# Meta-GGA stress from the kinetic energy density

A meta-GGA energy depends on the orbital gradients through the kinetic energy density $\tau$. A strain changes the normalisation of the orbitals and the length and direction of their gradients. Each of these two changes adds one term to the stress, on top of the form that holds for a generalised gradient approximation (GGA).

## Conventions and result

We use Hartree atomic units and a spin-unpolarised system in a periodic cell of volume $\Omega$. The letters $a,b,c,d$ are Cartesian indices, summed when repeated, and $\partial_a=\partial/\partial r_a$. The orbitals $\psi_i$ are Bloch functions normalised to one in the cell. The label $i$ runs over bands and k points, and the weight $w_i$ contains the occupation, the spin factor and the k-point weight. Define

$$
n=\sum_i w_i|\psi_i|^2,\qquad \gamma=|\nabla n|^2,\qquad \tau=\frac12\sum_i w_i|\nabla\psi_i|^2,\qquad \tau_{ab}=\frac12\sum_i w_i\,\mathrm{Re}\,(\partial_a\psi_i^*\,\partial_b\psi_i). \tag{1}
$$

The tensor $\tau_{ab}$ is real and symmetric, and its trace is $\tau$. The Bloch phases cancel in each product, so all four fields have the period of the lattice. The exchange-correlation energy per cell is

$$
E_{\rm xc}=\int_\Omega f(n,\gamma,\tau)\,d^3r, \tag{2}
$$

where $f$ is an energy per volume with no explicit dependence on position. Its partial derivatives are written $f_n$, $f_\gamma$ and $f_\tau$.

A homogeneous strain takes $\mathbf r$ to $\mathbf r'=F\mathbf r$, with $F_{ab}=\delta_{ab}+\varepsilon_{ab}$ and $J=\det F$. We treat the nine components of $\varepsilon$ as independent. The strained cell has the volume $J\Omega$, and we carry the orbitals along with it:

$$
\psi_i'(\mathbf r')=J^{-1/2}\,\psi_i(F^{-1}\mathbf r'). \tag{3}
$$

Since $d^3r'=J\,d^3r$, this map preserves every overlap integral. It turns a Bloch function of wave vector $\mathbf k$ into a Bloch function of the strained lattice with wave vector $F^{-T}\mathbf k$, where $F^{-T}$ is the transpose of the inverse.

Let the total energy be stationary under all orbital changes that preserve orthonormality. The self-consistent orbitals of the strained cell differ from (3) by such a change, of first order in $\varepsilon$, which affects the energy at second order. The stress is therefore the sum of the derivatives of the separate energy terms along (3). The exchange-correlation part is

$$
\sigma^{\rm xc}_{ab}=\frac1\Omega\left.\frac{\partial E_{\rm xc}}{\partial\varepsilon_{ab}}\right|_{\varepsilon=0}, \tag{4}
$$

taken at fixed $w_i$. With this sign, tension is positive and the pressure is $P=-\sigma_{aa}/3$.

**The result** is

$$
\Omega\,\sigma^{\rm xc}_{ab}=\Omega\,\sigma^{\rm GGA}_{ab}-\delta_{ab}\int_\Omega f_\tau\,\tau\,d^3r-\int_\Omega f_\tau\sum_i w_i\,\mathrm{Re}\,(\partial_a\psi_i^*\,\partial_b\psi_i)\,d^3r, \tag{5}
$$

with the GGA form

$$
\Omega\,\sigma^{\rm GGA}_{ab}=\delta_{ab}\int_\Omega\left(f-nf_n-2\gamma f_\gamma\right)d^3r-2\int_\Omega f_\gamma\,\partial_an\,\partial_bn\,d^3r. \tag{6}
$$

In (6), $f$ and its derivatives are those of the full meta-GGA, evaluated at the actual $\tau$. The last term of (5) equals $-2\int_\Omega f_\tau\tau_{ab}\,d^3r$. Every term is symmetric in $a$ and $b$, so an antisymmetric $\varepsilon$, which is an infinitesimal rotation, leaves the energy unchanged.

## Route A: coordinates that move with the cell

The method is to write the strained energy as an integral over the unstrained cell. All dependence on the strain then stands in explicit factors, which we differentiate.

### A1. The fields at finite strain

The chain rule gives $\partial/\partial r'_c=(F^{-1})_{dc}\,\partial_d$. A scalar product of two gradients therefore acquires the matrix

$$
M=F^{-1}F^{-T}.
$$

Each product of two orbitals acquires a factor $1/J$ from (3). At the point $\mathbf r'=F\mathbf r$, the strained fields are thus given by the unstrained fields at $\mathbf r$:

$$
n'=\frac{n}{J},\qquad \gamma'=\frac{M_{cd}\,\partial_cn\,\partial_dn}{J^2},\qquad \tau'=\frac{M_{cd}\,\tau_{cd}}{J}. \tag{7}
$$

In the last relation, the imaginary part of $\partial_c\psi_i^*\,\partial_d\psi_i$ drops out because it is antisymmetric in $c$ and $d$, whereas $M$ is symmetric. This is the origin of the real part in (5). The strained energy is

$$
E_{\rm xc}(\varepsilon)=\int_\Omega J\,f(n',\gamma',\tau')\,d^3r, \tag{8}
$$

and the domain of integration no longer depends on $\varepsilon$.

### A2. Derivatives of the fields

To first order, $J=1+\varepsilon_{cc}$ and $F^{-1}=1-\varepsilon$, so that $M=1-\varepsilon-\varepsilon^T$. At zero strain,

$$
\frac{\partial J}{\partial\varepsilon_{ab}}=\delta_{ab},\qquad \frac{\partial M_{cd}}{\partial\varepsilon_{ab}}=-\delta_{ca}\delta_{db}-\delta_{cb}\delta_{da}.
$$

Applied to the first two fields of (7), these give

$$
\frac{\partial n'}{\partial\varepsilon_{ab}}=-\delta_{ab}\,n,\qquad \frac{\partial\gamma'}{\partial\varepsilon_{ab}}=-2\delta_{ab}\,\gamma-2\,\partial_an\,\partial_bn. \tag{9}
$$

Applied to the third, they give

$$
\frac{\partial\tau'}{\partial\varepsilon_{ab}}=-\delta_{ab}\,\tau-2\tau_{ab}=-\delta_{ab}\,\tau-\sum_i w_i\,\mathrm{Re}\,(\partial_a\psi_i^*\,\partial_b\psi_i). \tag{10}
$$

The first term of (10) comes from the normalisation $1/J$. The second comes from the two gradients, each of which contributes $-\tau_{ab}$.

Equation (10) is the derivative at a point that moves with the cell, that is, at fixed fractional coordinates. Such a point is displaced by $\varepsilon_{ab}r_b$ along direction $a$. The derivative at a fixed point of space therefore has the further term $-r_b\,\partial_a\tau$.

### A3. Derivative of the energy

Differentiating (8) under the integral sign gives

$$
\Omega\,\sigma^{\rm xc}_{ab}=\int_\Omega\left[\delta_{ab}f+f_n\frac{\partial n'}{\partial\varepsilon_{ab}}+f_\gamma\frac{\partial\gamma'}{\partial\varepsilon_{ab}}+f_\tau\frac{\partial\tau'}{\partial\varepsilon_{ab}}\right]d^3r.
$$

With (9), the first three terms are the GGA form (6). With (10), the fourth is $-\delta_{ab}f_\tau\tau-2f_\tau\tau_{ab}$. Their sum is (5).

## Route B: forces and surface tractions in a fixed frame

The method is to keep the coordinates fixed, treat the strain as a variation of the orbitals, and let the boundary of the cell move. The energy change splits into a volume term and a surface term, which a local conservation law ties together. None of the equations (7) to (10) is used.

### B1. The variation

Write the displacement field as $u_a=\varepsilon_{ab}r_b$ and its constant divergence as $\theta=\varepsilon_{aa}$. A $\delta$ without indices denotes a first-order change at a fixed point of space. Expanding (3) gives

$$
\delta\psi_i=-u_a\,\partial_a\psi_i-\tfrac12\theta\,\psi_i,\qquad \delta n=-u_a\,\partial_an-\theta\,n. \tag{11}
$$

An outward surface element $dS_b$ of the cell sweeps out the volume $u_b\,dS_b$. Hence

$$
\delta E_{\rm xc}=\int_\Omega\delta f\,d^3r+\oint f\,u_b\,dS_b,
$$

where the definitions (1) give

$$
\delta f=f_n\,\delta n+2f_\gamma\,\partial_bn\,\partial_b\delta n+f_\tau\sum_i w_i\,\mathrm{Re}\,(\partial_b\delta\psi_i^*\,\partial_b\psi_i).
$$

### B2. The exchange-correlation operator

We move the derivatives off $\delta n$ and $\delta\psi_i$ with the product rule and keep the total divergences. The divergence theorem then gives

$$
\delta E_{\rm xc}=2\sum_i w_i\,\mathrm{Re}\int_\Omega\delta\psi_i^*\,\hat V\psi_i\,d^3r+\oint B_b\,dS_b, \tag{12}
$$

with the operator

$$
\hat V\psi=v\,\psi-\tfrac12\,\partial_b(f_\tau\,\partial_b\psi),\qquad v=f_n-\partial_b(2f_\gamma\,\partial_bn), \tag{13}
$$

and the boundary current

$$
B_b=f\,u_b+2f_\gamma\,\partial_bn\,\delta n+f_\tau\sum_i w_i\,\mathrm{Re}\,(\delta\psi_i^*\,\partial_b\psi_i). \tag{14}
$$

The flux of a periodic field out of the cell is zero, because opposite faces cancel. For a variation that keeps the cell and the Bloch conditions fixed, the surface term of (12) therefore vanishes. This identifies $\hat V$ as the exchange-correlation operator of the generalised Kohn–Sham equations. In a strain, $\mathbf u$ is not periodic, and the surface term has to be kept.

### B3. A local conservation law

Since $f$ has no explicit dependence on position, its gradient is

$$
\partial_af=f_n\,\partial_an+2f_\gamma\,\partial_bn\,\partial_a\partial_bn+f_\tau\,\partial_a\tau.
$$

The product rule gives two further identities:

$$
\partial_b(2f_\gamma\,\partial_an\,\partial_bn)=\partial_an\,\partial_b(2f_\gamma\,\partial_bn)+2f_\gamma\,\partial_bn\,\partial_a\partial_bn,
$$

$$
\partial_b(2f_\tau\tau_{ab})=\sum_i w_i\,\mathrm{Re}\left[\partial_a\psi_i^*\,\partial_b(f_\tau\,\partial_b\psi_i)\right]+f_\tau\,\partial_a\tau.
$$

The second uses $\partial_a\tau=\sum_i w_i\,\mathrm{Re}\,(\partial_a\partial_b\psi_i^*\,\partial_b\psi_i)$. Subtract both identities from $\partial_af$. The terms in $\partial_a\partial_bn$ and $\partial_a\tau$ cancel, and the remainder is built from the operator (13):

$$
2\sum_i w_i\,\mathrm{Re}\,(\partial_a\psi_i^*\,\hat V\psi_i)=\partial_bT_{ab}, \tag{15}
$$

$$
T_{ab}=\delta_{ab}\,f-2f_\gamma\,\partial_an\,\partial_bn-2f_\tau\,\tau_{ab}. \tag{16}
$$

Equation (15) is Noether's identity for translations. Its left side is the force density conjugate to a displacement of the orbitals, and its right side is the divergence of a periodic tensor.

### B4. The volume term

Insert (11) into the first term of (12). By (15), the displacement part gives $-\int_\Omega u_a\,\partial_bT_{ab}\,d^3r$. For the normalisation part we use $\sum_i w_i\,\mathrm{Re}\,(\psi_i^*\,\partial_b\psi_i)=\tfrac12\partial_bn$, which leads to

$$
\sum_i w_i\,\mathrm{Re}\,(\psi_i^*\,\hat V\psi_i)=nv+f_\tau\tau-\tfrac14\,\partial_b(f_\tau\,\partial_bn).
$$

The last term is the divergence of a periodic field and integrates to zero. The volume term is therefore

$$
-\int_\Omega u_a\,\partial_bT_{ab}\,d^3r-\theta\int_\Omega(nv+f_\tau\tau)\,d^3r. \tag{17}
$$

### B5. The surface term

Insert (11) into (14). The terms proportional to $u_a$ assemble into the same tensor (16):

$$
B_b=u_a\,T_{ab}-\theta\left(2nf_\gamma+\tfrac14f_\tau\right)\partial_bn.
$$

The part proportional to $\theta$ is periodic and has no net flux. The rest is the work of the traction $T_{ab}\,dS_b$ on the moving faces. With $\partial_bu_a=\varepsilon_{ab}$, the divergence theorem gives

$$
\oint B_b\,dS_b=\varepsilon_{ab}\int_\Omega T_{ab}\,d^3r+\int_\Omega u_a\,\partial_bT_{ab}\,d^3r. \tag{18}
$$

### B6. The sum

The integrals that contain $u_a$ cancel between (17) and (18). The coefficient of $\varepsilon_{ab}$ in what remains is

$$
\Omega\,\sigma^{\rm xc}_{ab}=\int_\Omega T_{ab}\,d^3r-\delta_{ab}\int_\Omega(nv+f_\tau\tau)\,d^3r. \tag{19}
$$

One more integration by parts of periodic fields gives $\int_\Omega nv\,d^3r=\int_\Omega(nf_n+2\gamma f_\gamma)\,d^3r$. Inserting this and (16) into (19) yields (5) and (6).

By B4, the second integral in (19) equals $\sum_i w_i\langle\psi_i|\hat V|\psi_i\rangle$. The coefficient of the explicit $\delta_{ab}$ in the result is thus $E_{\rm xc}$ minus the expectation value of the exchange-correlation operator, with its $\tau$ part included.

## Consequences that check the factors

**Kinetic stress.** For $f=\tau$, the GGA form is $\delta_{ab}\int_\Omega\tau\,d^3r$, and the first new term of (5) cancels it. What remains is the stress of the noninteracting kinetic energy:

$$
\Omega\,\sigma^{\rm kin}_{ab}=-2\int_\Omega\tau_{ab}\,d^3r. \tag{20}
$$

**One real orbital.** For a single real orbital without nodes, $\tau_{ab}=\partial_an\,\partial_bn/(8n)$. The choices $f=\tau$ and $f=\gamma/(8n)$ then have the same energy at every strain and must have the same stress. For the second choice, $f-nf_n-2\gamma f_\gamma=0$ and $2f_\gamma\,\partial_an\,\partial_bn=2\tau_{ab}$, so (6) reproduces (20).

**Pressure of an exchange functional.** The trace of (5) is

$$
\Omega\,\sigma^{\rm xc}_{aa}=\int_\Omega\left(3f-3nf_n-8\gamma f_\gamma-5\tau f_\tau\right)d^3r.
$$

Suppose that $f$ obeys the scaling law of exchange, $f(\lambda^3n,\lambda^8\gamma,\lambda^5\tau)=\lambda^4f(n,\gamma,\tau)$, and call its energy $E_{\rm x}$. Differentiation at $\lambda=1$ gives $3nf_n+8\gamma f_\gamma+5\tau f_\tau=4f$, and therefore

$$
P_{\rm x}=\frac{E_{\rm x}}{3\Omega}. \tag{21}
$$

## Example: jellium with a strained Fermi sphere

### The model

In jellium the orbitals are plane waves and $\gamma=0$. A filled Fermi sphere of radius $k_F$ has

$$
n=\frac{k_F^3}{3\pi^2},\qquad \tau_{ab}=\frac{2}{(2\pi)^3}\int_{k<k_F}\frac{k_ak_b}{2}\,d^3k=\frac{\delta_{ab}}{3}\,\tau_u,\qquad \tau_u(n)=\frac{3}{10}(3\pi^2)^{2/3}n^{5/3}.
$$

As a model of a simple metal we take an assumed Wigner–Seitz radius $r_s$ of 2 bohr, with $n=3/(4\pi r_s^3)$. We also take the model exchange functional

$$
f=e_{\rm x}(n)\,[1+\kappa\,(t-1)],\qquad t=\frac{\tau}{\tau_u(n)},\qquad e_{\rm x}=-\frac34\left(\frac3\pi\right)^{1/3}n^{4/3},
$$

with an assumed coefficient $\kappa$ of −0.1. It reduces to local-density exchange at $t=1$. All numbers below belong to this model: $e_{\rm x}$ is −201 GPa, $\tau_u$ is 243 GPa, and the dimensionless derivative $f_\tau=\kappa e_{\rm x}/\tau_u$ is 0.0829.

Since $nf_n=\tfrac43f-\tfrac53\tau f_\tau$, equations (6) and (5) become

$$
\sigma^{\rm GGA}_{ab}=\delta_{ab}\left(-\tfrac13f+\tfrac53\tau f_\tau\right),\qquad \sigma^{\rm xc}_{ab}=-\tfrac13f\,\delta_{ab}-2f_\tau\left(\tau_{ab}-\tfrac13\tau\,\delta_{ab}\right). \tag{22}
$$

### The sphere

For the sphere the last bracket vanishes, so the pressure is $e_{\rm x}/3$, in agreement with (21). Each diagonal component of the stress is the sum of three parts. The GGA form gives 100.6 GPa, the normalisation term gives -20.1 GPa, and the gradient term gives -13.4 GPa. The total is 67.0 GPa. Leaving out the two $\tau$ terms would multiply the exchange pressure by $1-5\kappa$, which is 1.5 here.

### The ellipsoid

Apply the volume-preserving strain $F=\mathrm{diag}(e^{-s/2},e^{-s/2},e^{s})$ at fixed occupations. Each wave vector goes to $F^{-T}\mathbf k$, so the sphere becomes an ellipsoid with the semi-axes $k_Fe^{s/2}$, $k_Fe^{s/2}$ and $k_Fe^{-s}$. The density is unchanged, and

$$
\tau_{xx}=\tau_{yy}=\tfrac13\tau_u\,e^{s},\qquad \tau_{zz}=\tfrac13\tau_u\,e^{-2s},\qquad t=\tfrac13\left(2e^{s}+e^{-2s}\right).
$$

With this state as the reference for a further strain, (22) gives

$$
\sigma^{\rm xc}_{zz}-\sigma^{\rm xc}_{xx}=\tfrac23\,\kappa\,e_{\rm x}\left(e^{s}-e^{-2s}\right). \tag{23}
$$

A change $ds$ is the strain $\mathrm{diag}(-\tfrac12,-\tfrac12,1)\,ds$, so (23) must equal $df/ds=\kappa e_{\rm x}\,dt/ds$, and it does. The GGA form is isotropic here, so the whole anisotropy comes from the last term of (5). By (20), it is $f_\tau$ times the anisotropy of the kinetic stress.

The separate components can be checked against the energy. For $F=\mathrm{diag}(\lambda_1,\lambda_2,\lambda_3)$ applied to the sphere, the energy per unstrained volume is $Jf$, evaluated at the density $n/J$ and the kinetic energy density $\tau_u(n)\,(\lambda_1^{-2}+\lambda_2^{-2}+\lambda_3^{-2})/(3J)$. We multiply one $\lambda$ by $1\pm\eta$, with $\eta$ equal to 0.0001, and divide the difference of the two energies by $2\eta$. The table gives the exchange stresses in GPa.

| $s$ | $t$ | GGA form alone | $\sigma_{xx}$ from (22) | $\sigma_{xx}$ from energies | $\sigma_{zz}$ from (22) | $\sigma_{zz}$ from energies |
|---|---|---|---|---|---|---|
| 0 | 1 | 100.56 | 67.04 | 67.04 | 67.04 | 67.04 |
| 0.1 | 1.0097 | 100.82 | 65.70 | 65.70 | 69.54 | 69.54 |
| 0.2 | 1.0377 | 101.57 | 64.33 | 64.33 | 71.72 | 71.72 |

By (13), the plane waves remain eigenfunctions at every $s$, with the eigenvalues $v+(1+f_\tau)k^2/2$. These depend on the length of $\mathbf k$ and increase with it, since $1+f_\tau>0$. If the occupations are allowed to relax, the electrons refill a sphere and the stress returns to that of the first row. The anisotropy (23) is thus a property of the state with frozen occupations.

The two $\tau$ terms lower the stress well below the isotropic GGA form and split $\sigma_{zz}$ from $\sigma_{xx}$, which cross at the sphere, $s=0$, at 67.0 GPa. The curves show (22) against $s$ at frozen occupations, with $r_s$ equal to 2 bohr and $\kappa$ equal to −0.1. The points are the energy differences of the table and fall on the curves of the full stress.

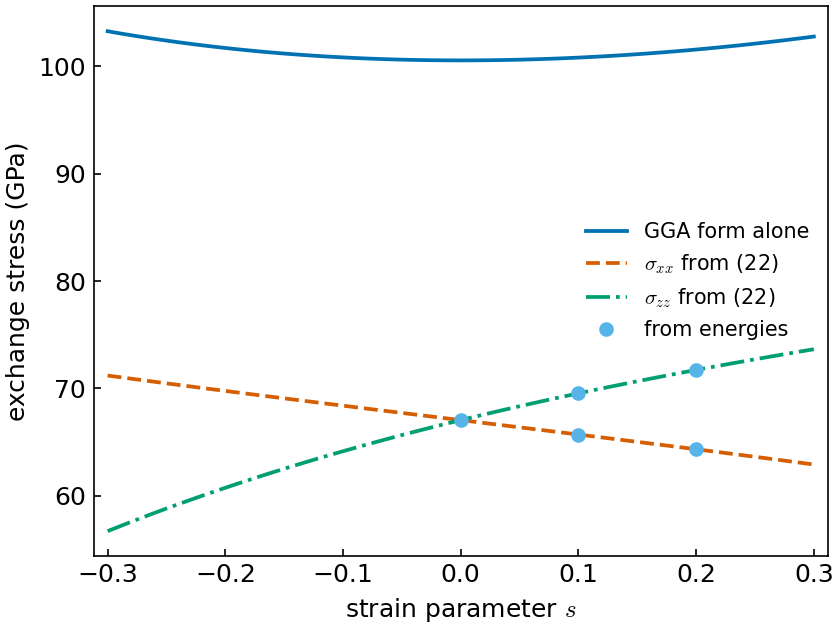

## What each route assumes

### Premises shared by both

- The energy has the form (2), with the non-negative $\tau$ of (1), and $f$ depends neither explicitly on position nor on the strain.
- The fields $n$ and $\tau$ are built entirely from the orbitals. These obey ordinary orthonormality, which (3) preserves.
- The total energy is stationary with respect to the orbitals, so that they solve the generalised Kohn–Sham equations with the operator (13). Equation (5) is the derivative of $E_{\rm xc}$ along (3) for any orbitals. Stationarity is what makes it a part of the self-consistent stress.
- The weights are fixed, or else the free energy is stationary with respect to them at fixed electron number. In the second case their response drops out at first order, as that of the orbitals does.

### Route A

- The orbitals and $f$ have continuous first derivatives, which allows the differentiation of (8) under the integral sign. No integration by parts occurs.
- The strain is homogeneous, so that $J$ and $M$ are constants and no gradient acts on the normalisation factor.
- Equations (9) and (10) hold point by point. The integral may therefore be replaced by a sum over a grid with fixed fractional coordinates and weights proportional to the cell volume, provided the gradients on the grid transform as in (7). The grid version of (5) is then the derivative of the grid energy.
- In a plane-wave basis, (3) keeps the expansion coefficients and moves the wave vectors. The derivative is thus taken with a fixed set of plane waves, and contains no term for waves that enter or leave a cutoff sphere.

### Route B

- The orbitals and $f$ have continuous second derivatives, because $\hat V$ and $\partial_bT_{ab}$ contain gradients of $f_\gamma$ and $f_\tau$.
- The energy is an integral to which the product rule and the divergence theorem apply.
- The fields are periodic. This removes the fluxes discarded in B4, B5 and B6.
- The boundary moves with the strain, and its term (18) is kept. In jellium $T_{ab}$ is constant, so the volume term (17) is proportional to $\theta$ and contributes an isotropic stress. The whole of the anisotropy (23) then comes from the surface term.
- The conservation law (15) rests on the absence of explicit position dependence in $f$. It does not use the eigenvalue equation, so it holds for any orbitals of the stated smoothness, including finite sums of plane waves.